Series-termination image of a point atom

1. Conventions and premises

Reciprocal vectors s are written without a factor 2π, so |s| = 1/d = 2 sin θ/λ, with d the interplanar spacing, θ half the scattering angle and λ the wavelength. The scattering density ρ(r) is the electron density for X-rays, the electrostatic potential for electrons and the density of nuclear scattering length for neutrons. The number of dimensions is n = 3 for a full map, n = 2 for a projection onto a plane and n = 1 for a projection onto a line. V is the volume, area or length of the unit cell, L runs over the lattice vectors and s over the reciprocal lattice. Then

F(s) = ∫_cell ρ(r) exp(2πi s·r) dⁿr,   (1)

ρ(r) = (1/V) Σ_s F(s) exp(−2πi s·r).   (2)

The premises are these.

(a) The coefficients F(s) are known in amplitude and phase, on a common scale, for every s with |s| < S, where S = 1/dmin. The term s = 0 is included. All other coefficients are set to zero.

(b) No reciprocal lattice point lies on the boundary |s| = S.

(c) A point atom at the origin has the density w δ(r). Its weight w is the integral of its density, and its scattering amplitude is w at every s.

(d) For electrons, scattering is kinematic: the diffracted amplitudes are proportional to the Fourier coefficients of the potential.

2. Truncation is a convolution

By premise (a) the computed map is the finite sum

ρ_T(r) = (1/V) Σ_{|s|<S} F(s) exp(−2πi s·r).

Insert (1) with integration variable r′. The sum is finite, so it may be exchanged with the integral:

ρ_T(r) = ∫_cell ρ(r′) P(r − r′) dⁿr′,   P(r) = (1/V) Σ_{|s|<S} exp(−2πi s·r).   (3)

The map is thus the density convolved with the periodic kernel P. To find the image that belongs to one atom, define the kernel of the full ball of radius S,

K_n(r) = ∫_{|u|<S} exp(−2πi u·r) dⁿu.   (4)

P is the sum of copies of K_n placed on the lattice, taken with a convergence factor. Let

K_ε(r) = K_n(r) exp(−πε²r²),   ε > 0.

The transform of the Gaussian exp(−πε²r²) is ε⁻ⁿ exp(−π|s|²/ε²), which has unit integral over s. Hence the transform of K_ε is

B_ε(s) = ∫ K_ε(r) exp(2πi s·r) dⁿr = ε⁻ⁿ ∫_{|u|<S} exp(−π|s − u|²/ε²) dⁿu.

K_ε is smooth and decays as a Gaussian, so Poisson's summation formula applies:

Σ_L K_ε(r − L) = (1/V) Σ_s B_ε(s) exp(−2πi s·r).

Now let ε → 0. For |s| < S the Gaussian of unit integral contracts onto a point inside the ball, and B_ε(s) → 1. For |s| > S every u in the ball satisfies |s − u| ≥ |s| − S, so B_ε(s) is at most the volume of the ball times ε⁻ⁿ exp(−π(|s| − S)²/ε²). By premise (b) the outer lattice points keep a finite smallest distance from the ball, and the sum of these bounds tends to zero. Therefore

P(r) = lim_{ε→0} Σ_L K_ε(r − L).   (5)

A point atom of weight w contributes w K_n(r) around its own position, and its lattice translates contribute the same function around theirs. If all cell edges grow in proportion at fixed r, the sum in (3) becomes a Riemann sum for (4), since each reciprocal lattice point occupies the volume 1/V. Then P(r) → K_n(r), and w K_n(r) is the image of an isolated point atom.

3. Which kernel belongs to a projection

Let c be a lattice vector that is the third cell edge, and z the coordinate along it. The condition s·c = l, with l an integer, gives

∫₀^|c| exp(−2πi l z/|c|) dz = |c| for l = 0, and 0 for l ≠ 0.

Integrating the truncated three-dimensional map over one period along c therefore leaves the reflections with l = 0. Their vectors s are perpendicular to c and fill the disc |s| < S. The prefactor becomes |c|/V = 1/A, with A the cell area seen along c. This is the truncated synthesis with n = 2. A projection computed from the zone l = 0 therefore has the kernel K₂, and so has the projection of a three-dimensional map with the same cutoff.

4. The three kernels

Let r = |r| and

x = 2πrS = 2πr/dmin.

Three dimensions. Take the polar axis of u along r and write u for |u| and t for the cosine of the polar angle:

K₃(r) = 2π ∫₀^S u² du ∫₋₁¹ exp(−2πi u r t) dt.

The inner integral is 2 sin(2πur)/(2πur), so

K₃(r) = (2/r) ∫₀^S u sin(2πur) du.

Integration by parts with k = 2πr gives

∫₀^S u sin(ku) du = −S cos(kS)/k + sin(kS)/k² = (sin x − x cos x)/k².

Hence K₃(r) = (sin x − x cos x)/(2π²r³). Substituting r = x/(2πS),

K₃(r) = (4π/3) S³ G₃(x),   G₃(x) = 3(sin x − x cos x)/x³.   (6)

Two dimensions. With φ the angle between u and r, the angular integral is 2πJ₀(2πur), where J_m denotes the Bessel function of the first kind:

K₂(r) = 2π ∫₀^S u J₀(2πur) du.

The identity d[tJ₁(t)]/dt = tJ₀(t) gives K₂(r) = 2π x J₁(x)/(2πr)², and therefore

K₂(r) = πS² G₂(x),   G₂(x) = 2J₁(x)/x.   (7)

One dimension. Direct integration gives

K₁(r) = ∫₋S^S exp(−2πi u r) du = sin(2πSr)/(πr) = 2S G₁(x),   G₁(x) = sin x/x.   (8)

As x → 0, the expansions sin x − x cos x = x³/3 + …, J₁(x) = x/2 + … and sin x = x + … give G_n → 1. The prefactors in (6) to (8) are the volume of the ball, the area of the disc and the length of the interval that hold the data. They are the peak heights K_n(0) for unit weight. Equation (4) also shows that |K_n(r)| ≤ K_n(0), because the integrand has modulus 1. The functions G_n are thus the images scaled to unit peak; the convolution itself uses K_n, with the prefactor.

5. First zero and first ripple in three dimensions

Write N(x) = sin x − x cos x, so that G₃ = 3N/x³. Then N(0) = 0 and N′(x) = x sin x. N rises on (0, π) to N(π) = π and falls on (π, 2π) to N(2π) = −2π. It has no zero in (0, π] and one zero x₁ in (π, 2π). At this point

tan x₁ = x₁,   x₁ = 4.4934.

The first zero of the image lies at

r = x₁ dmin/(2π) = 0.715 dmin.

For the ripple, differentiate (6):

G₃′(x) = 3(xN′ − 3N)/x⁴ = 3M(x)/x⁴,   M(x) = (x² − 3) sin x + 3x cos x.

M(0) = 0, and differentiation gives M′(x) = x² cos x − x sin x = −xN(x). While N is positive, M falls, so M < 0 on (0, x₁]. On (x₁, 2π) N is negative and M rises, reaching M(2π) = 6π. M therefore has one zero x₂ in (x₁, 2π), and there G₃′ changes from negative to positive. This is the first minimum of the image:

x₂ = 5.7635,   r = 0.917 dmin.

The condition M(x₂) = 0 is the same as 3N(x₂) = x₂² sin x₂. The depth follows as

G₃(x₂) = 3N(x₂)/x₂³ = sin x₂/x₂ = −0.0862.

The first ripple is a trough of −8.6 percent of the peak. For w > 0 the point atom has a non-negative density, so this negative region comes from the cutoff.

6. First zero and first ripple in projection

In two dimensions the first zero of G₂ is the first positive zero z₁ of J₁:

z₁ = 3.8317,   r = 0.610 dmin.

The identity d[J₁(x)/x]/dx = −J₂(x)/x gives

G₂′(x) = −2J₂(x)/x.

To locate the first zero of J₂, use d[x²J₂(x)]/dx = x²J₁(x). The function x²J₂ starts from zero and rises while J₁ > 0, so J₂ is positive on (0, z₁]. Between z₁ and the next zero of J₁, the function J₁ is negative and x²J₂ falls. G₂ vanishes at both ends of this interval, so by Rolle's theorem G₂′, and with it J₂, has a zero inside. Since x²J₂ falls throughout, there is one such zero, z₂, and G₂′ changes there from negative to positive. The first minimum is at

z₂ = 5.1356,   r = 0.817 dmin.

The recurrence J₀(x) + J₂(x) = 2J₁(x)/x, taken where J₂ vanishes, gives its depth:

G₂(z₂) = J₀(z₂) = −0.132.

In one dimension sin x/x first vanishes at x = π, so r = dmin/2. Its derivative is

G₁′(x) = (x cos x − sin x)/x² = −N(x)/x².

By the sign changes of N found above, the first minimum is at x₁, which is the first zero of the three-dimensional image. Its depth is sin x₁/x₁ = cos x₁ = −0.217.

The results, with radii in units of dmin and depths in percent of the peak, are:

n = 1: first zero 1/2; first minimum 0.715; depth −21.7.
n = 2: first zero 0.610; first minimum 0.817; depth −13.2.
n = 3: first zero 0.715; first minimum 0.917; depth −8.62.

From n = 1 to n = 3 the first zero moves outward and the first trough becomes shallower. At equal dmin, a projection therefore has a narrower central peak, measured to its first zero, and a deeper first trough than a three-dimensional map.

The central peak broadens from n = 1 to n = 3 while the ripples around it weaken, and the n = 1 curve has its first minimum at the radius where the n = 3 curve first crosses zero. The curves are the images G_n of a point atom, each scaled to unit peak, plotted against r in units of dmin.

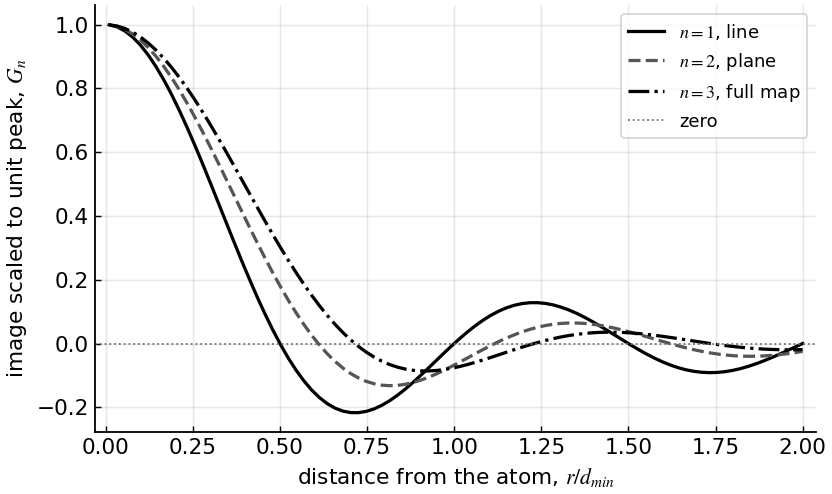

7. Two columns in a projection

Equation (3) is linear in the density, so images add with their signs. Consider two isolated point columns in a projection, a heavy one of weight w_H > 0 and a light one of weight w_L > 0, at the projected separation D. Let g = G₂(2πD/dmin). Divided by the peak height per unit weight, π/dmin², the map values at the two column positions are

m_H = w_H + g w_L,   m_L = w_L + g w_H.   (9)

If g is negative, each column lowers the map at the position of the other. The value at the light column is negative when w_L/w_H < −g. For known D, the pair (9) can be solved for the weights. Subtracting g times the first equation from the second eliminates w_H:

w_L = (m_L − g m_H)/(1 − g²).   (10)

The division is allowed when |g| < 1.

8. Numerical illustration: a gate oxide projected from electron data

Take a model crystalline gate oxide viewed along its atomic columns. Electron diffraction supplies the zone perpendicular to the columns to dmin = 2 Å, under premises (a) to (d). The model contains one heavy metal column and one light oxygen column, both treated as points and isolated from their lattice translates. Their projected separation is assumed to be D = 1.6 Å, and the weight ratio is assumed to be w_L/w_H = 0.3.

For unit weight the peak height is π/dmin² = 0.785 Å⁻². The image of each column first vanishes at a radius of 1.22 Å and has its first minimum at 1.63 Å. The light column lies between these two radii of the heavy column's image, where that image is negative.

The argument of the kernel is x = 2πD/dmin = 5.027, and (7) gives g = −0.131. With w_H = 1, equations (9) become

m_H = 1 + (0.3)(−0.131) = 0.961,

m_L = 0.3 + (−0.131) = 0.169.

The ripple of the heavy column lowers the map value at the light column by 43.8 percent of what the light column alone would give. At this separation a light column with a weight ratio below 0.131 would have a negative map value at its own position.

Inserting the two map values in (10) returns w_L = 0.300, the assumed weight. In this model the deficit at the oxygen column is thus accounted for by the termination ripple of its heavy neighbour.